A shallow donor in a semiconductor can hold a second electron and become the negative ion D⁻. Take a single isotropic band and give every electron the same trial orbital, proportional to $e^{-\zeta r}$, where $r$ is the distance from the donor and a larger exponent $\zeta$ means a more compact orbital. The two electrons of the ion have opposite spins. Lengths are in effective Bohr radii $a^*$, and energies are in effective rydbergs Ry\*, the binding energy of the neutral donor. Zero energy means that all electrons are at rest at the band edge, far from the donor. The curves give the variational total energy with one electron and with two.

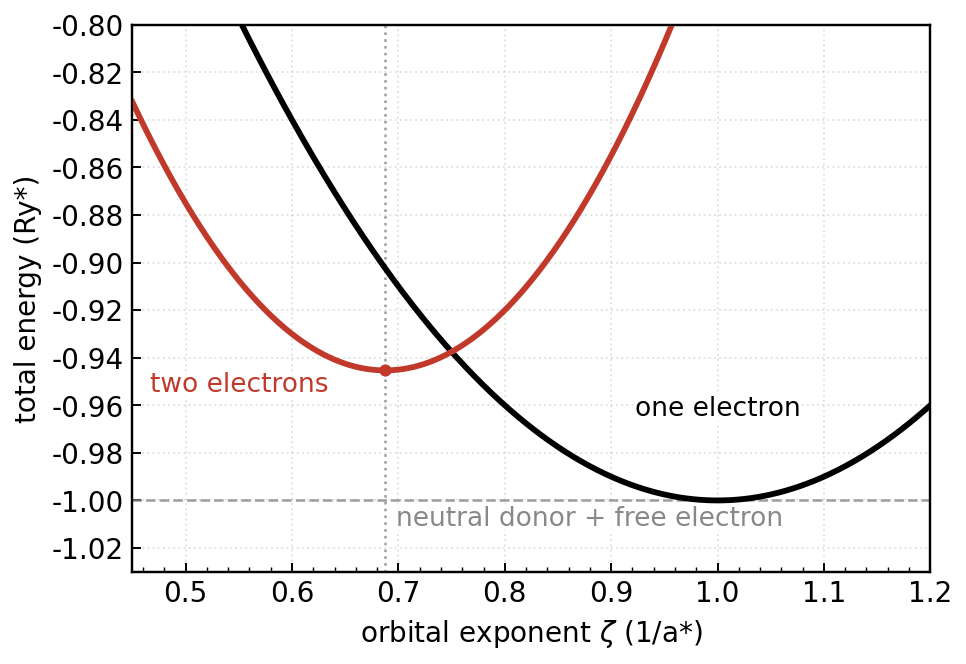

Neither curve is an orbital energy, yet the figure contains one. Suppose that an electron is removed from the ion while the other keeps its orbital unchanged. The exponent stays fixed, so the system moves vertically from the red curve to the black one. The cost of this step is

$$I_{\text{frozen}}(\zeta)=E_1(\zeta)-E_2(\zeta),$$

where $E_1$ and $E_2$ are the one- and two-electron energies. With its sign reversed, this is the mean orbital energy: one electron's kinetic energy and attraction to the donor, plus its full repulsion from the other electron.

Estimate it for the best ion of this form by reading both curves on the dotted line. For a silicon-like donor with 1 Ry\* ≈ 30 meV, your gap should convert to a little over 1 meV. The estimate depends strongly on the orbital's size: follow the gap to the right and it closes where the curves cross, near $\zeta=0.75$. Beyond that point the orbital energy is positive, and removing an electron from the frozen pair releases energy.

Back on the dotted line, the removal cost is positive, but the process isn't finished. The electron left behind no longer feels a partner's repulsion, and it contracts. On the figure it slides down the black curve to the minimum at $\zeta=1$. Compare this descent with the gap you have just measured: it is more than twice as large. The complete removal therefore releases energy, which is why the red dot lies above the dashed line. A negative orbital energy guarantees binding only if the frozen removal cost exceeds the relaxation energy.

A better orbital shape doesn't reverse this verdict. The lowest energy with both electrons in one common orbital is −0.976 Ry\*, still above the dashed line. The ion of this model is nevertheless bound: when the electrons' motions are allowed to correlate, the energy falls to about −1.055 Ry\*. The vertical gap measures what it costs to take an electron out of a frozen orbital; binding is decided by the total energies after relaxation.